# Period and layer count in a neutrally swollen film

**Student:** A lamellar PS-b-PDMS film has a dry period of 18 nm. Solvent brings the polymer volume fraction down to 0.7. Swelling means everything gets bigger, so the period must grow.

**Lecturer:** The thickness grows. The equilibrium period needs a calculation, and one chain is enough. Take a diblock of $N$ segments, each of volume $v$ and statistical length $b$, the same for both blocks. Let $p$ be the polymer volume fraction. The solvent is neutral and spread uniformly, so at fixed $p$ its mixing energy does not depend on the period $L$. Temperature, and with it $\chi$, stays fixed.

Replace each block by one Gaussian spring. The joint sits at an interface and the free ends sit at the domain midplanes. If the first block has fraction $f$ of the segments, the springs span $fL/2$ and $(1-f)L/2$. In units of $k_BT$ their energy is

$$
F_{\rm s}=\frac{3(fL/2)^2}{2fNb^2}+\frac{3[(1-f)L/2]^2}{2(1-f)Nb^2}=\frac{3L^2}{8Nb^2}.
$$

The composition $f$ has dropped out, and $p$ never entered.

**Student:** Then $p$ enters through the interface. A period has two interfaces, so a chain with its share of solvent fills a volume $\Sigma L/2=Nv/p$. The area per chain is

$$
\Sigma=\frac{2Nv}{pL}.
$$

Dilution gives $\chi_{\rm eff}=p\chi$, and the tension goes as $\sqrt{\chi_{\rm eff}}$. The interfacial cost is then proportional to $p^{1/2}/(pL)$. Balancing it against $L^2$ gives $L\propto p^{-1/6}$, which is 19.1 nm. The period grows, as I said.

**Lecturer:** Your area is right, but your tension lacks a factor. Let $\varphi$ be the first block's share of the polymer. The local volume fractions are $p\varphi$ and $p(1-\varphi)$, so the mean-field contact energy per site is $\chi p^2\varphi(1-\varphi)$. Per polymer segment it is $p\chi\,\varphi(1-\varphi)$. That is the dilution approximation. There are $p/v$ segments per volume, and this density multiplies the whole interfacial energy.

With the gradient term for long Gaussian chains, the tension in units of $k_BT$ is the minimum of

$$
\gamma=\frac{p}{v}\int_{-\infty}^{\infty}\left[\frac{b^2\varphi'^2}{24\,\varphi(1-\varphi)}+p\chi\,\varphi(1-\varphi)\right]dz .
$$

The sum of two squares is at least twice the product of their roots. For a profile rising from 0 to 1 this gives

$$
\gamma\ge\frac{2p}{v}\,b\sqrt{\frac{p\chi}{24}}\int_0^1 d\varphi=\frac{pb}{v}\sqrt{\frac{p\chi}{6}} .
$$

Equality holds when the two terms are equal at each $z$. That profile is $\varphi=1/(1+e^{-qz})$ with $q=\sqrt{24p\chi}/b$, so the bound is the tension.

**Student:** So the tension goes as $p^{3/2}$, and one power of $p$ cancels against my area.

**Lecturer:** It does. The energy per chain is

$$
F(L)=\frac{3L^2}{8Nb^2}+\frac{2Nb}{L}\sqrt{\frac{p\chi}{6}} .
$$

Setting $dF/dL=0$ gives

$$
L_*^3=\frac{8}{3}N^2b^3\sqrt{\frac{p\chi}{6}},\qquad
L_*=2\left(\frac{p\chi}{54}\right)^{1/6}bN^{2/3}.
$$

The second derivative of $F$ is positive for $L>0$, so this is the minimum. Relative to the dry period $L_0$ at $p=1$,

$$
L_*(p)=L_0\,p^{1/6}.
$$

For your film the natural period falls to 17.0 nm.

**Student:** You used a sharp interface. Solvent weakens the repulsion, so the interface broadens while the period shrinks. Does the model undermine itself?

**Lecturer:** Its own profile lets us check. Define the width by the steepest slope, $w=1/\varphi'(0)=4/q=2b/\sqrt{6p\chi}$. Dividing by $L_*$ gives

$$
\frac{w}{L_*}=2^{-1/3}(p\chi N)^{-2/3}.
$$

Take an assumed dry segregation strength $\chi N=$ 100. At your polymer fraction, $w/L_*$ is 0.0467. The two interfaces together take up less than a tenth of the period. This number belongs to the assumed $\chi N$. The ratio $L_*/L_0$ does not depend on that choice.

**Student:** One spring per block is still a caricature. A real chain has many internal modes. Why should the exponent survive?

**Lecturer:** Let the stretching energy be $kL^2/(Nb^2)$ with any positive constant $k$. The same minimisation gives

$$
L_*^3=\frac{N^2b^3}{k}\sqrt{\frac{p\chi}{6}} .
$$

The constant changes the prefactor and cancels from $L_*(p)/L_0$.

We can test this with a continuous chain in strong-stretching theory, where each block forms a brush in a parabolic potential. A block of $M$ segments whose free end lies at height $z_0$ follows $z(s)=z_0\sin(\pi s/2M)$. Its energy is

$$
\frac{3}{2b^2}\int_0^M\left(\frac{dz}{ds}\right)^2ds=\frac{3\pi^2z_0^2}{16Mb^2}.
$$

In a brush of height $H$ and uniform density, the ends are distributed as $z_0/(H\sqrt{H^2-z_0^2})$. With $z_0=H\sin t$,

$$
\frac{\langle z_0^2\rangle}{H^2}=\int_0^{\pi/2}\sin^3t\,dt=\frac23 .
$$

The mean energy per block is therefore $\pi^2H^2/(8Mb^2)$. Summing over blocks with heights $fL/2$ and $(1-f)L/2$ gives $k=\pi^2/32$, in place of $3/8$ for the springs. The period is larger than the two-spring period by the factor $(12/\pi^2)^{1/3}=$ 1.07, at each $p$. The exponent remains $1/6$.

**Student:** I accept the period. Now the film. Let its dry thickness be 54 nm, which is 3 dry periods. The substrate area is fixed, so if the layers merely stretch, the period becomes 25.7 nm. That contradicts your shrinking period.

**Lecturer:** You have fixed the number of layers. I let it adjust. Assume that volumes add, that no polymer leaves, and that the film stays flat. Then

$$
h=\frac{h_0}{p},\qquad
\nu\equiv\frac{h}{L_*}=\frac{h_0}{L_0}\,p^{-7/6}.
$$

The thickness supplies the power $-1$ and the period supplies $-1/6$. For your film, $h$ is 77.1 nm and the commensurability number $\nu$ is 4.55.

**Student:** That is not an integer. A film cannot contain that many complete periods.

**Lecturer:** So keep two numbers apart: $\nu$ is continuous, and the layer count $n$ is an integer. Count one layer as one full period, let the lamellae lie parallel to the substrate, and let the same block wet both surfaces. Then $h=nL$, so the film imposes $L=h/n$. The surface energies are the same for each $n$ and cancel from the comparison. So does the number of chains, which is fixed.

At $L_*$ the interfacial energy is twice the stretching energy. Setting $L/L_*=\nu/n$ therefore gives

$$
\frac{F_n}{F_*}=\frac13\left(\frac{\nu^2}{n^2}+\frac{2n}{\nu}\right),
$$

where $F_*$ is the energy per chain at the natural period. For your film:

| Layers $n$ | Imposed period (nm) | $F_n/F_*$ |
|---|---|---|
| 3 | 25.7 | 1.206 |
| 4 | 19.3 | 1.017 |
| 5 | 15.4 | 1.009 |
| 6 | 12.9 | 1.071 |

Treated as a function of continuous $n$, this energy has second derivative $2\nu^2/n^4>0$. It is convex, so an integer that beats both neighbours beats all the others. Five layers win.

**Student:** My stretched three-layer film is in the table too, and it costs more. But could it remain there?

**Lecturer:** If the layers cannot rearrange, $n$ stays at three and $L=L_0/p$. The law $L_*\propto p^{1/6}$ presupposes that chains can rearrange and form new layers. The two laws answer different questions.

**Student:** Then where does the fifth layer appear? Halfway, at $\nu=9/2$?

**Lecturer:** Slightly earlier. Keep two states, $n$ and $n+1$, and set their energies equal:

$$
\nu^2\left[\frac1{n^2}-\frac1{(n+1)^2}\right]=\frac2\nu .
$$

The switch lies at

$$
\nu_n=\left[\frac{2n^2(n+1)^2}{2n+1}\right]^{1/3}
=\left(n+\frac12\right)\left[1-\frac1{(2n+1)^2}\right]^{2/3}.
$$

The last bracket is below 1, so the switch comes before the half-integer. From four to five layers it lies at $\nu_4=$ 4.46, and from five to six at $\nu_5=$ 5.47. Your $\nu$ falls between them.

Inverting $\nu=(h_0/L_0)p^{-7/6}$ turns each switch into a polymer fraction:

$$
p_n=\left(\frac{h_0}{L_0\,\nu_n}\right)^{6/7}.
$$

Five layers have the lowest energy for $p$ between 0.598 and 0.711.

**Student:** So the layer count is a staircase. How can you say that it follows $p^{-7/6}$?

**Lecturer:** The continuous number $\nu$ follows that power at each $p$ within the model. The integer $n$ follows it in the limit of many layers. The chosen $n$ satisfies $\nu_{n-1}\le\nu\le\nu_n$. Both $\nu_{n-1}/n$ and $\nu_n/n$ tend to 1 as $n$ grows, so $n/\nu$ tends to 1 as well.

**Student:** Then at 0.7 polymer the natural period is 17.0 nm, but the five-layer film has a period of 15.4 nm. The flat film compresses its layers below the period they would choose.

**Lecturer:** Yes. Dilution sets the natural period through $p^{1/6}$, the film sets $\nu$ through $p^{-7/6}$, and the integer condition selects $n=5$ with $L=h/5$.

The polymer fraction $p$ is varied in the plot, with the dry thickness held at 54 nm and the dry period at 18 nm. As $p$ falls, the natural period shrinks slowly, while a film that keeps its three layers stretches further and further away from it. A film that takes the layer count of lowest energy stays near the natural period, because its period stretches only until the next layer appears and then drops.

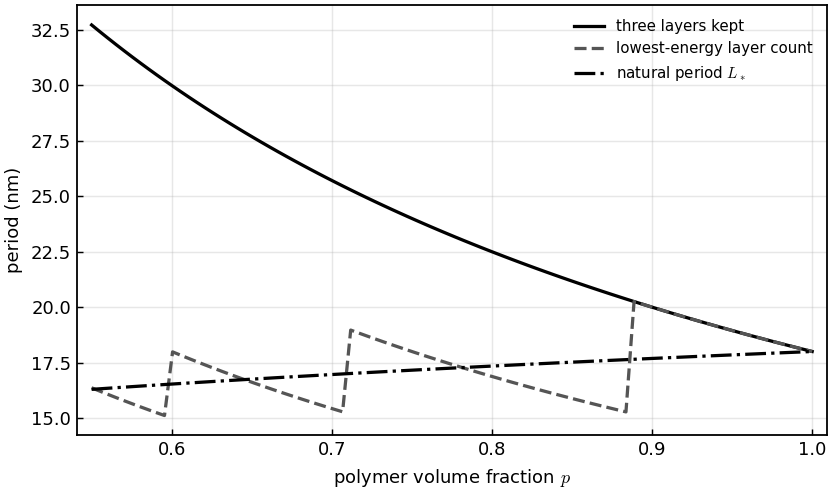

